Judd–Ofelt response: ⁵D₀ → ⁷F₂, ⁷F₄, ⁷F₆ of Eu³⁺ in Y₂O₃

QUESTION

An Eu³⁺ ion sits in Y₂O₃ at a site without an inversion centre. One parameter of its surroundings or of its excited configuration is changed. Which of the three electric-dipole line strengths moves, in which direction, and by how much?

MODEL AND CONVENTIONS

The odd part of the crystal field is V = Σ_tp A_tp Σ_i r_i^t C_tp(i), with t odd and C_tp = √(4π/(2t+1)) Y_tp. The Wigner–Eckart theorem is used in the form

⟨JM|T^k_Q|J'M'⟩ = (−1)^(J−M) (J k J'; −M Q M') ⟨J‖T^k‖J'⟩.

The line strength S is the sum of |⟨JM|−e r_q|J'M'⟩|² over M, M' and q, where r_q is the spherical component of Σ_i r_i. The states belong to 4f⁶ and have definite J. The operators below do not act on spin, so the lines live on the spin–orbit admixture of terms of equal spin in the states labelled ⁵D₀ and ⁷F_J. This admixture is held fixed.

V mixes in one configuration of opposite parity, 4f⁵5d, whose states n all share one energy. It lies Δ_D above ⁵D₀ and Δ_F above ⁷F_J.

FROM CLOSURE TO EVEN RANKS

To first order in V, with D and F for the two levels,

⟨D|r_q|F⟩ = −Σ_n [ ⟨D|r_q|n⟩⟨n|V|F⟩/Δ_F + ⟨D|V|n⟩⟨n|r_q|F⟩/Δ_D ].

The 5d shell is empty in 4f⁶, so the second operator must return the electron that the first one promoted. The sum over n therefore leaves one-electron products with a projector P_d on the d orbitals between the factors. Recoupling gives

C_1q P_d C_tp = Σ_k (−1)^k √(2k+1) ⟨1q tp|kQ⟩ g(t,k) u^k_Q,

g(t,k) = {1 t k; 3 3 2} ⟨3‖C_1‖2⟩⟨2‖C_t‖3⟩,

where Q = q + p, ⟨3‖u^k‖3⟩ = 1 and U^k = Σ_i u^k(i). Reversing the order of the factors multiplies each term by (−1)^(1+t−k), which is (−1)^k for odd t. Each rank thus carries the bracket

1/Δ_F + (−1)^k/Δ_D.

With one denominator, Δ_F = Δ_D = Δ, the bracket is 2/Δ for even k and zero for odd k.

On squaring, the sum over M and M' removes cross terms between ranks and gives 1/(2k+1). The sum over q and Q removes cross terms between different (t,p) and gives (2k+1)/(2t+1). Hence

S = e² Σ_(k=2,4,6) Ω_k |⟨J‖U^k‖J'⟩|²,

Ω_k = (2k+1) Σ_tp |A_tp|² Ξ(t,k)²/(2t+1), Ξ(t,k) = 2 R_1 R_t g(t,k)/Δ.

Here R_t is the radial integral of r^t between 4f and 5d. Rank 0 drops out because U⁰ is a constant within 4f⁶ and the two levels are orthogonal. The triangle (3,3,k) ends the sum at 6, so |ΔJ| ≤ 6.

For J = 0 the triangle (0,k,J') demands J' = k. Each line therefore reads one parameter: ⁷F₂ reads Ω₂, ⁷F₄ reads Ω₄, ⁷F₆ reads Ω₆. With the reduced elements fixed, the relative change of S equals that of Ω_k.

WHICH FIELD COMPONENT FEEDS WHICH LINE

Let B_t² = R_t² Σ_p |A_tp|² and c(t,k) = (2k+1) g(t,k)²/(2t+1). The triangles (2,t,3) and (1,t,k) leave

Ω₂ = (2R_1/Δ)² [c(1,2) B_1² + c(3,2) B_3²]
Ω₄ = (2R_1/Δ)² [c(3,4) B_3² + c(5,4) B_5²]
Ω₆ = (2R_1/Δ)² c(5,6) B_5²

c(1,2) = 0.171
c(3,2) = 0.00933
c(3,4) = 0.0641
c(5,4) = 0.00107
c(5,6) = 0.0698

The starting point uses assumed model parameters: R_1 = 0.05 nm, Δ = 8 eV, B_1 = 0.1 eV, B_3 = 0.4 eV and B_5 = 0.4 eV. They give

Ω₂ = 5.01 × 10⁻²¹ cm²
Ω₄ = 1.63 × 10⁻²⁰ cm²
Ω₆ = 1.74 × 10⁻²⁰ cm²

The t = 3 field supplies a fraction f₂ = 0.465 of Ω₂ and f₄ = 0.984 of Ω₄.

CHANGE 1: THE 4f⁵5d CONFIGURATION MOVES UP

Reasoning. A larger Δ weakens the admixture of opposite parity. Δ enters every Ω_k through the same prefactor, so all three lines must fall by one common factor and their ratios must stay.

Calculation. Raising Δ from 8 to 9 eV multiplies each line strength by (Δ/Δ')² = 0.790, a loss of 21.0 percent.

CHANGE 2: THE t = 3 FIELD ALONE GROWS

Reasoning. ⁷F₆ has no t = 3 term and must stay put. ⁷F₂ and ⁷F₄ must rise, each in proportion to its t = 3 fraction. Since f₄ is larger than f₂, ⁷F₄ responds more strongly.

Calculation. Multiply every A_3p by a = 1.1. Then Ω_k'/Ω_k = 1 + f_k (a² − 1):

⁷F₂: gain of 9.77 percent
⁷F₄: gain of 20.7 percent
⁷F₆: no change

CHANGE 3: THE SURROUNDINGS CONTRACT

Let the odd field come from point charges outside the 4f and 5d shells. Multiply all their distances from the ion by s = 0.98, with directions, charges, radial integrals and Δ fixed.

Reasoning. A charge at distance d contributes r^t/d^(t+1) to the potential, so A_tp grows as s^−(t+1). Contraction strengthens all three lines. The higher t gains more, and the higher ranks draw on higher t, so the gain should increase from ⁷F₂ to ⁷F₄ to ⁷F₆.

Calculation. B_1², B_3² and B_5² scale as s⁻⁴, s⁻⁸ and s⁻¹². Therefore

⁷F₂: (1 − f₂) s⁻⁴ + f₂ s⁻⁸ = 1.13
⁷F₄: f₄ s⁻⁸ + (1 − f₄) s⁻¹² = 1.18
⁷F₆: s⁻¹² = 1.27

A contraction of 2.0 percent thus raises ⁷F₆ by 27.4 percent.

The three curves fan out from their common value at s = 1 as the surroundings contract, with ⁷F₆ rising most steeply and ⁷F₂ least. They show each line strength relative to its value at s = 1, for starting fields B_1 = 0.1 eV, B_3 = 0.4 eV and B_5 = 0.4 eV, with the radial integrals and Δ held fixed. The vertical line marks the contraction calculated above, s = 0.98.

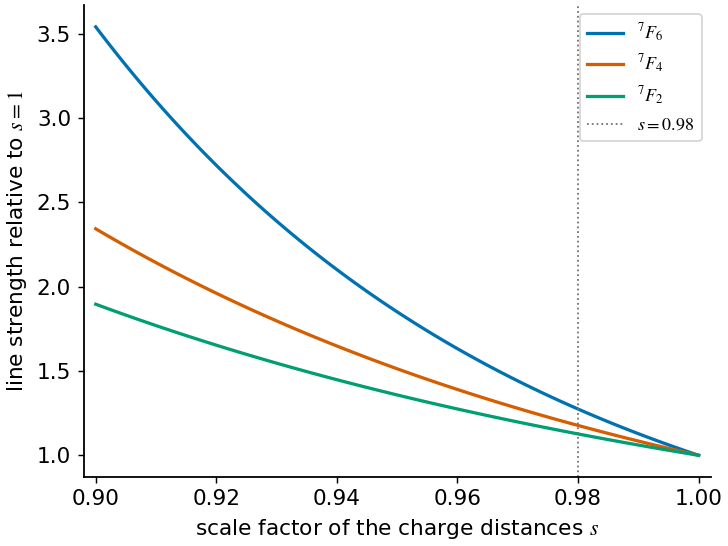

CHANGE 4: THE TWO DENOMINATORS SEPARATE

Now drop the single denominator. Put Δ_F = Δ + W/2 and Δ_D = Δ − W/2, where W is the transition energy, assumed to be 2 eV for every line considered.

Reasoning. The mean of two unequal positive reciprocals exceeds the reciprocal of their mean, so the even lines must rise. For odd k the two orders no longer cancel, so an odd rank opens. The line ⁵D₀ → ⁷F₃ becomes allowed if ⟨⁵D₀‖U³‖⁷F₃⟩ is nonzero.

Calculation. With w = W/(2Δ) = 0.125, the even bracket is (2/Δ)/(1 − w²), and the odd one has magnitude (2/Δ) w/(1 − w²). The lines to ⁷F₂, ⁷F₄ and ⁷F₆ are all multiplied by

1/(1 − w²)² = 1.03,

a gain of 3.20 percent. For k = 3 only t = 3 satisfies the triangle with t odd, so

Ω₃ = (2R_1/Δ)² [w/(1 − w²)]² c(3,3) B_3² = 1.65 × 10⁻²² cm²,

with c(3,3) = 0.0408. This is 0.978 percent of Ω₄ at the same separated denominators. The ratio of the line strengths also contains the squared reduced elements of U³ and U⁴.

SUMMARY OF THE PREDICTIONS

Higher 5d configuration: all three lines fall by the same factor.
Stronger t = 3 field: ⁷F₂ and ⁷F₄ rise, ⁷F₆ stays.
Contraction: all rise, ⁷F₆ most.
Separated denominators: all three rise by the same factor, and rank 3 opens.